# Optimal buffer spacing in a transmission-gate chain

**Problem.** A logic step travels through $n$ conducting transmission gates in series. Each gate has resistance $R$, each node has capacitance $C$, and a buffer of delay $t_b$ follows every $m$ gates. Find the delay per switch, the spacing that minimises it, and the dependence of the least total delay on $n$. Evaluate the results for a path through a switch matrix.

## 1. Premises and conventions

**P1. Switches.** Every gate on the path is turned on before the signal arrives. It acts as a linear resistor with the same resistance $R>0$, independent of the signal voltage.

**P2. Nodes.** The node after each gate has the same constant capacitance $C>0$ to ground. This capacitance includes everything attached to the node: gate terminals, wire, turned-off switches and, where there is one, the buffer input. No other current leaves the path.

**P3. Buffers.** A buffer is non-inverting, and its output is an ideal voltage source. The output makes a full step between $0$ and $V$ a fixed time $t_b>0$ after the input crosses $V/2$. The delay $t_b$ does not depend on $m$. The input of the whole chain is also an ideal step.

**P4. Layout.** A *section* is a run of switches together with the buffer that ends it. The last section also ends in a buffer. The total delay $T$ runs from the input step to the output step of the last buffer.

**P5. Delay measure.** The time at which the last node of a section crosses $V/2$ is taken to be that of a single exponential with the same Elmore time. The Elmore time is defined in Step 3.

We treat a rising edge, with all nodes initially at $0$. The substitution $v\to V-v$ leaves the linear node equations and the threshold $V/2$ unchanged, so a falling edge has the same delay.

## 2. Node equations of one section

Take a section of $m$ switches, and let its driver step to $V$ at $t=0$. Call the node voltages $v_1,\dots,v_m$ and the driver voltage $v_0=V$. By P1 and P2, Kirchhoff's current law at node $j$ reads

$$
C\frac{dv_j}{dt}=\frac{v_{j-1}-v_j}{R}-\frac{v_j-v_{j+1}}{R},\qquad j=1,\dots,m. \tag{1}
$$

No resistor follows node $m$. We express this by the convention $v_{m+1}\equiv v_m$, which removes the last term for $j=m$.

Introduce the fraction of the swing still to be completed, $u_j=1-v_j/V$. Then $u_0=0$, $u_{m+1}=u_m$, and (1) becomes

$$
RC\,\frac{d\mathbf u}{dt}=-K\mathbf u,\qquad u_j(0)=1. \tag{2}
$$

The symmetric $m\times m$ matrix $K$ has diagonal entries $2,\dots,2,1$, entries $-1$ next to the diagonal, and zeros elsewhere.

**The nodes settle.** For any real vector $\mathbf y$, collecting terms gives

$$
\mathbf y^{\mathsf T}K\mathbf y=y_1^2+\sum_{j=2}^{m}(y_j-y_{j-1})^2 .
$$

If this sum vanishes, then $y_1=0$ and all neighbouring components are equal, so $\mathbf y=0$. Hence $K$ is positive definite, and each $u_j$ is a sum of decaying exponentials. Every node tends to $V$, and the time integrals used below converge.

**The nodes rise monotonically.** The vector of slopes $\mathbf w=d\mathbf v/dt$ obeys the same differential equation as $\mathbf u$, with $\mathbf w(0)=(V/RC,0,\dots,0)^{\mathsf T}$. With $s=t/RC$ and the unit matrix $\mathbb 1$,

$$
\mathbf w=e^{-2s}\,e^{s(2\mathbb 1-K)}\,\mathbf w(0).
$$

The matrix $2\mathbb 1-K$ has no negative entry, and its power $j-1$ has a positive entry in row $j$, column $1$. The exponential series therefore gives $w_j>0$ for $t>0$. Each node crosses $V/2$ once, so the switching time of the buffer in P3 is well defined.

## 3. Elmore time of a section

Define the Elmore time of node $j$ as the area between its normalised response and the final value:

$$
\tau_j=\int_0^\infty u_j\,dt=\int_0^\infty t\,\frac{1}{V}\frac{dv_j}{dt}\,dt. \tag{3}
$$

The second form follows by integration by parts, since $t\,u_j$ vanishes at both limits. It identifies $\tau_j$ as the first moment of the impulse response. For the driver, $\tau_0=0$.

Add the equations (1) for nodes $j$ to $m$. The currents between these nodes cancel in pairs, leaving

$$
\frac{v_{j-1}-v_j}{R}=C\sum_{k=j}^{m}\frac{dv_k}{dt}.
$$

Thus switch $j$ carries the charging current of all $m-j+1$ capacitors downstream of it. Multiply by $R/V$ and use $(v_{j-1}-v_j)/V=u_j-u_{j-1}$. Then integrate over all $t>0$. Each $v_k/V$ rises from $0$ to $1$, so each term of the sum contributes $1$:

$$
\tau_j-\tau_{j-1}=RC\,(m-j+1).
$$

Summing from $j=1$ to $m$ telescopes the left side and gives an arithmetic series on the right:

$$
\tau_m=RC\sum_{j=1}^{m}(m-j+1)=RC\,\frac{m(m+1)}{2}. \tag{4}
$$

## 4. Delay of a section and of the chain

The exponential $u(t)=e^{-t/\tau_m}$ has area $\tau_m$, so it is the response prescribed by P5. It reaches $1/2$ when $t=\tau_m\ln 2$. Write

$$
\kappa=\ln 2,\qquad a=\kappa RC,
$$

where $\kappa$ is 0.69 to two figures. For $m=1$, equation (2) gives $u_1=e^{-t/RC}$, so $a$ is the half-swing delay of one switch charging one node.

By P3 the buffer adds $t_b$ to the crossing time. A section of $m$ switches therefore has the delay

$$
D(m)=a\,\frac{m(m+1)}{2}+t_b. \tag{5}
$$

Each buffer delivers a fresh ideal step, whatever the shape of its input and whatever its load. Every section thus starts under the conditions of Step 2, and the section delays add.

Suppose first that $m$ divides $n$. There are $n/m$ equal sections, so

$$
T(n,m)=\frac{n}{m}\,D(m)=n\,d(m),
$$

with the **delay per switch**

$$
\boxed{\,d(m)=\kappa RC\,\frac{m+1}{2}+\frac{t_b}{m}\,} \tag{6}
$$

The first term grows with $m$, because each switch charges more nodes in a longer section. The second falls with $m$, because more switches share one buffer delay.

Removing the last buffer while keeping the capacitance of its node would subtract the constant $t_b$ from the total delay of every arrangement. The best spacing would be unchanged.

## 5. Minimum over real spacings

Extend (6) to real $m>0$. Its derivatives are

$$
d'(m)=\frac a2-\frac{t_b}{m^2},\qquad d''(m)=\frac{2t_b}{m^3}>0.
$$

The function is strictly convex, so a stationary point is its unique global minimum. Setting $d'(m)=0$ gives $m^2=2t_b/a$, that is,

$$
\boxed{\,m_*=\sqrt{\frac{2t_b}{\kappa RC}}\,} \tag{7}
$$

This is 1.70 times $\sqrt{t_b/RC}$, and it does not depend on $n$. The condition can also be written $a\,m_*^2/2=t_b$: at the optimum, the quadratic part of the section delay (5) equals the buffer delay.

At $m_*$ the two $m$-dependent terms of (6) are equal, $a\,m_*/2=t_b/m_*$. The least value is therefore

$$
d_*=\frac a2+a\,m_*=\frac{\kappa RC}{2}+\sqrt{2\kappa RC\,t_b}. \tag{8}
$$

To find the cost of another spacing, substitute $t_b=a\,m_*^2/2$ in (6) and subtract (8):

$$
d(m)-d_*=\frac a2\left(m+\frac{m_*^2}{m}-2m_*\right)=\frac{a\,(m-m_*)^2}{2m}. \tag{9}
$$

The right side is positive for every $m\ne m_*$, which confirms the minimum without differentiation.

## 6. Minimum over whole numbers

A section contains a whole number of switches, at least one. Compare neighbouring spacings using (6):

$$
d(m+1)-d(m)=\frac a2-\frac{t_b}{m(m+1)}=\frac a2\left[1-\frac{m_*^2}{m(m+1)}\right]. \tag{10}
$$

The bracket increases with $m$. Lengthening the sections by one switch lowers the delay while $m(m+1)<m_*^2$, and raises it once $m(m+1)>m_*^2$. A best whole spacing $m_0$ is therefore the smallest positive integer with $m_0(m_0+1)\ge m_*^2$:

$$
m_0(m_0-1)<m_*^2\le m_0(m_0+1).
$$

Solving the quadratic inequality gives

$$
m_0=\left\lceil\frac{\sqrt{1+4m_*^2}-1}{2}\right\rceil, \tag{11}
$$

where $\lceil x\rceil$ is the smallest integer not below $x$. If $m_*^2=m_0(m_0+1)$, the spacings $m_0$ and $m_0+1$ tie. Multiplying the inequalities by $a/2$ gives the range of buffer delays for which a given $m_0$ is selected:

$$
a\,\frac{m_0(m_0-1)}{2}<t_b\le a\,\frac{m_0(m_0+1)}{2}. \tag{12}
$$

In particular, a buffer after every switch is optimal when $t_b\le a$.

## 7. Total delay for any chain length

**Lower bound.** Allow sections of unequal lengths $m_1,m_2,\dots$ whose sum is $n$. Since $D(m_i)=m_i\,d(m_i)$ and $d(m_i)\ge d(m_0)$ for every positive integer $m_i$,

$$
T=\sum_i m_i\,d(m_i)\ge d(m_0)\sum_i m_i=n\,d(m_0).
$$

If $m_0$ divides $n$, equal sections of length $m_0$ attain this bound. No uneven placement of buffers is then faster.

**Upper bound.** Otherwise write $n=q\,m_0+r$, with whole numbers $q\ge0$ and $1\le r<m_0$. Use $q$ sections of length $m_0$ and one of length $r$. This arrangement exceeds the lower bound by

$$
D(r)-r\,d(m_0)=(m_0-r)\left(\frac{t_b}{m_0}-\frac{a\,r}{2}\right)<t_b.
$$

The inequality holds because $(m_0-r)/m_0<1$ and the term containing $a$ is negative. The least total delay over all placements thus satisfies

$$
\boxed{\,n\,d(m_0)\le T_{\min}(n)<n\,d(m_0)+t_b\,} \tag{13}
$$

**The optimally buffered delay is linear in chain length**, with slope $d(m_0)$ and a remainder smaller than one buffer delay.

**Comparison with a single section.** With no intermediate buffer the delay is $D(n)=a\,n(n+1)/2+t_b$, which grows quadratically with $n$. Cutting a section into two parts of lengths $m_1$ and $m_2$ saves, by (5),

$$
D(m_1+m_2)-D(m_1)-D(m_2)=a\,m_1m_2-t_b. \tag{14}
$$

The added buffer pays when $a\,m_1m_2>t_b$. At fixed $m_1+m_2$ the product is largest when the two parts are as nearly equal as possible.

Equations (5) to (14) hold under P1 to P5.

## 8. Crossing time without the single-exponential premise

To measure the effect of P5, solve (2) directly. Try the vector with components $\sin j\theta$, which satisfies the condition at $j=0$. The identity

$$
2\sin j\theta-\sin(j-1)\theta-\sin(j+1)\theta=4\sin^2(\theta/2)\,\sin j\theta
$$

makes it an eigenvector of $K$, provided that $\sin(m+1)\theta=\sin m\theta$. The difference of these two sines is $2\cos[(m+\tfrac12)\theta]\sin(\theta/2)$. Setting the cosine to zero gives $m$ distinct eigenvalues:

$$
\theta_p=\frac{(2p-1)\pi}{2m+1},\qquad \lambda_p=4\sin^2\frac{\theta_p}{2},\qquad p=1,\dots,m.
$$

Because $K$ is symmetric, the eigenvectors are orthogonal. The finite trigonometric sums needed to expand the initial condition are

$$
\sum_{j=1}^m\sin j\theta_p=\frac{\cos(\theta_p/2)-\cos[(m+\frac12)\theta_p]}{2\sin(\theta_p/2)}=\frac12\cot\frac{\theta_p}{2},
$$

$$
\sum_{j=1}^m\sin^2 j\theta_p=\frac{2m+1}{4}-\frac{\sin[(2m+1)\theta_p]}{4\sin\theta_p}=\frac{2m+1}{4}.
$$

Their ratio is the coefficient of mode $p$ in $u_j(0)=1$. At the last node, $\sin m\theta_p=(-1)^{p+1}\cos(\theta_p/2)$, and hence

$$
u_m(t)=\frac{2}{2m+1}\sum_{p=1}^{m}(-1)^{p+1}\,\frac{\cos^2(\theta_p/2)}{\sin(\theta_p/2)}\,e^{-\lambda_pt/RC}. \tag{15}
$$

By Step 2 the equation $u_m(t)=1/2$ has a single root $t_{1/2}(m)$. Under P1 to P4 alone, the delay per switch is

$$
\tilde d(m)=\frac{t_{1/2}(m)+t_b}{m}. \tag{16}
$$

## 9. Numerical illustration

A logic signal is routed through an analogue-style switch matrix along a path of $n$ = 24 wide transmission gates, with $R$ = 200 Ω and $C$ = 50 fF. The buffer delay is an assumed model parameter, $t_b$ = 60 ps, so the results are those of this model.

**Time scales.** The product $RC$ is 10 ps, and $a=\kappa RC$ is 6.93 ps.

**Optimal spacing.** Equation (7) gives $m_*^2$ = 17.3 and $m_*$ = 4.16. Since $4\cdot3<m_*^2\le4\cdot5$, the best whole spacing is $m_0=4$. By (12), this choice holds for buffer delays between 41.6 ps and 69.3 ps. By (14), a single added buffer first pays in a run of six switches, where a central cut saves 2.4 ps.

**Delay per switch.** Equation (8) gives $d_*$ = 32.31 ps, and (6) gives $d(4)$ = 32.33 ps. By (9), the restriction to whole numbers costs 0.022 ps per switch.

**Total delay.** The table evaluates (6) and $T=n\,d(m)$ for several spacings that divide $n$.

| Spacing $m$ | Switch term $a(m+1)/2$ (ps) | Buffer term $t_b/m$ (ps) | $d(m)$ (ps) | $T$ (ns) |
|---|---|---|---|---|
| 1 | 6.93 | 60 | 66.9 | 1.61 |
| 2 | 10.4 | 30 | 40.4 | 0.970 |
| 3 | 13.9 | 20 | 33.9 | 0.813 |
| 4 | 17.3 | 15 | 32.3 | 0.776 |
| 6 | 24.3 | 10 | 34.3 | 0.822 |
| 8 | 31.2 | 7.50 | 38.7 | 0.929 |
| 24 | 86.6 | 2.50 | 89.1 | 2.14 |

Because 4 divides $n$, the row $m=4$ attains the lower bound in (13) and is the best of all placements. Doubling the path length would double this delay, whereas it would multiply the single-section delay by 3.84.

**Effect of P5.** For $m=4$, solving $u_4(t)=1/2$ with (15) gives a crossing time of 75.3 ps, against $\kappa\tau_4$ = 69.3 ps. Equation (16) gives 35.0 ps, 33.8 ps and 34.6 ps per switch for $m=3$, $4$ and $5$. A spacing of four remains faster than either neighbour, and its total delay, 0.812 ns, is 4.7 % above the value found with P5.

The delay per switch falls steeply at short spacings, passes through a shallow minimum at $m_*$ = 4.16, and then climbs more slowly as the growing switch term outweighs the shrinking buffer term. The curves show (6) and its two terms against real $m$, with $RC$ = 10 ps and $t_b$ = 60 ps held fixed. The points from (16) for $m=3$, $4$ and $5$ lie slightly above $d(m)$, and the lowest of them is again at $m=4$.

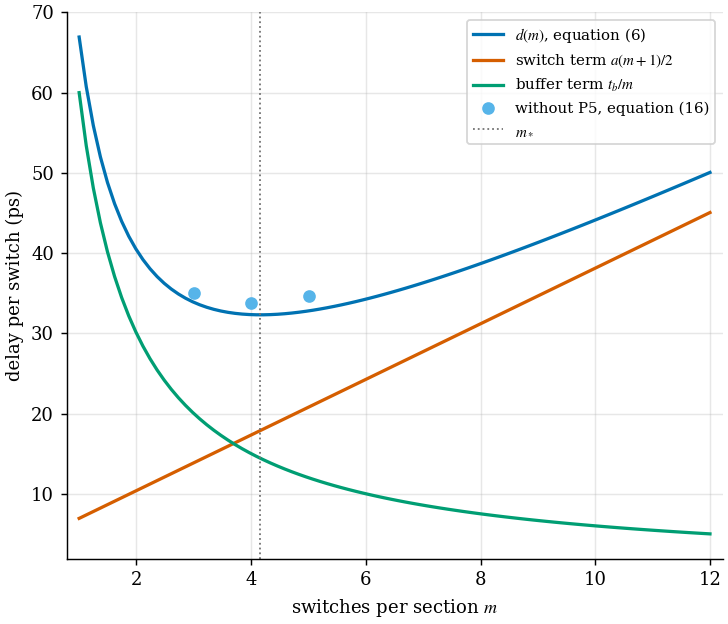

**Answer.** Place a buffer after every **four** switches, which takes six buffers. Under P1 to P5 the path delay is **0.776 ns**, compared with 2.14 ns for the same path with a single buffer at its end, a reduction by a factor of 2.76.